**Student:** A softened strike surface doubles the pulse duration and halves the peak acceleration, for the same velocity change. Surely the board bends half as much?

**Lecturer:** Take one undamped board mode of angular frequency $w$, initially at rest. The base acceleration is $a=A\sin(pt)$ with $p=\pi/T$ for $0\le t\le T$, and zero afterwards. The deflection $z$ relative to the base obeys $\ddot z+w^2z=-a$, and we take joint load proportional to $|z|$. During the pulse, for $w\ne p$,

$$z=-\frac{A}{w^2-p^2}\left(\sin pt-\frac pw\sin wt\right).$$

The ringing amplitude is $D=\sqrt{z^2+(\dot z/w)^2}$ at $t=T$. With $r=wT/\pi$,

$$D=\frac{A}{w^2}\,\frac{2r|\cos(\pi r/2)|}{|1-r^2|}=\frac Vw\,\frac{|\cos(\pi r/2)|}{|1-r^2|},\qquad V=\frac{2AT}{\pi}.$$

Here $V$ is the velocity change, the area under the pulse. At $r=1$ the last fraction takes its limit, $\pi/4$.

**Student:** But the peak load might come during the pulse.

**Lecturer:** Not for $r<1$. There $\cos wt>\cos pt$ for $0<t\le T$, so $\dot z$ keeps one sign and $|z|$ is still growing when the pulse ends. The peak is $D$. For small $r$,

$$D\approx\frac Vw\left[1-\left(\frac{\pi^2}{8}-1\right)r^2\right].$$

**Change 1: double $T$, keep $V$**

**Student:** Then the leading term stays put, and the correction lowers $D$?

**Lecturer:** Yes. Take an assumed mode frequency of 200 Hz and a pulse of 15000 m/s² lasting 0.5 ms. Stretching it to 1 ms raises $r$ from 0.20 to 0.40. To second order in $r$, the predicted drop is 2.8%. The full formula takes $D$ from 3.76 mm to 3.66 mm, a drop of 2.8%. Halving the peak acceleration does not halve the deflection.

**Change 2: double $T$, keep $A$**

**Student:** The peak acceleration is unchanged, so the load should be too.

**Lecturer:** The velocity change doubles. Predict a rise by a factor of 2, trimmed by the same correction as before. The formula gives 7.32 mm, a factor of 1.94.

**Change 3: stretch $T$ to 7.5 ms, keep $V$**

**Student:** Now $r=3$ and the cosine vanishes. No ringing, so no joint load!

**Lecturer:** No ringing, but there is load during the pulse. At $r=3$ the solution becomes

$$z=-\frac{3A}{2w^2}\sin^3\!\left(\frac{\pi t}{T}\right).$$

It returns to zero with zero velocity at $t=T$, having peaked at mid-pulse. Since $A=\pi V/(2T)=Vw/(2r)$, that peak is

$$|z|_{\max}=\frac{3A}{2w^2}=\frac{V}{4w}.$$

**Student:** So the load falls to about a quarter of the original, not to zero?

**Lecturer:** Right: the peak is 0.950 mm, or 25.2% of the original. For $r\ll1$, at fixed $w$, the load follows the velocity change, so softening at fixed $V$ changes it little. The large reduction in this model comes with the pulse that takes $r$ out of that range.

The peak deflection hardly changes between the original pulse and change 1, but is far lower at change 3. The curves show the peak $|z|$ and the ringing amplitude $D$ against $T$, with the mode frequency held at 200 Hz and the velocity change at 4.77 m/s. They coincide up to $r=1$, at $T=$ 2.5 ms, and then separate, so that at change 3 the ringing is gone while the peak during the pulse remains.

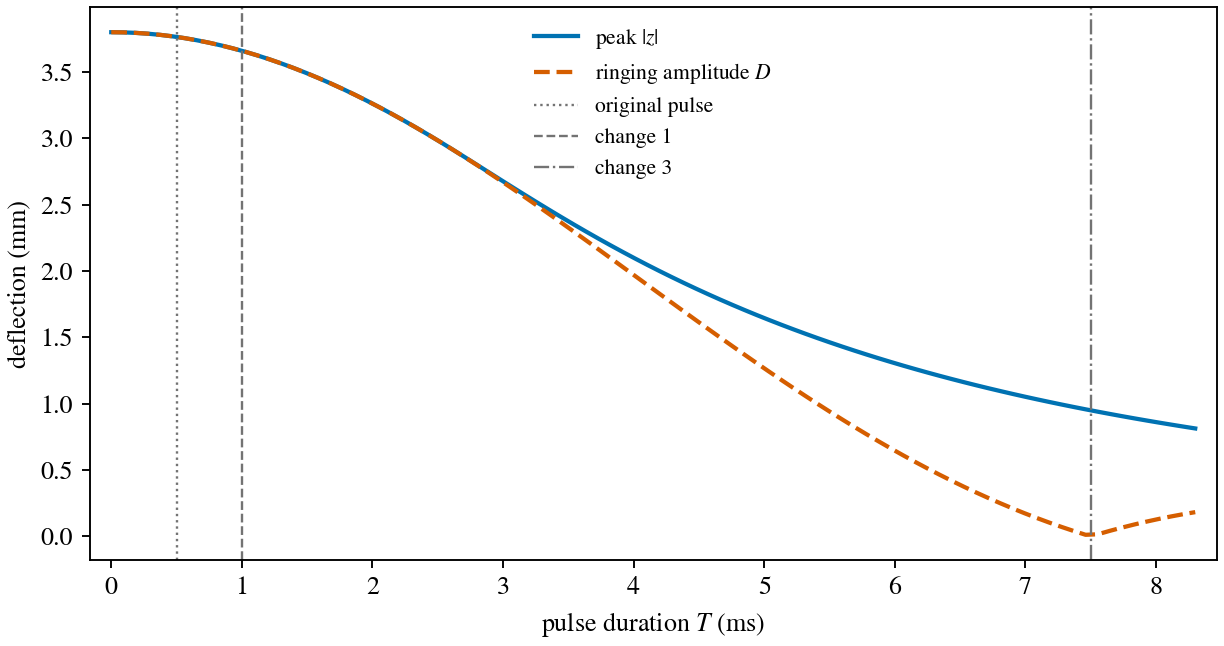

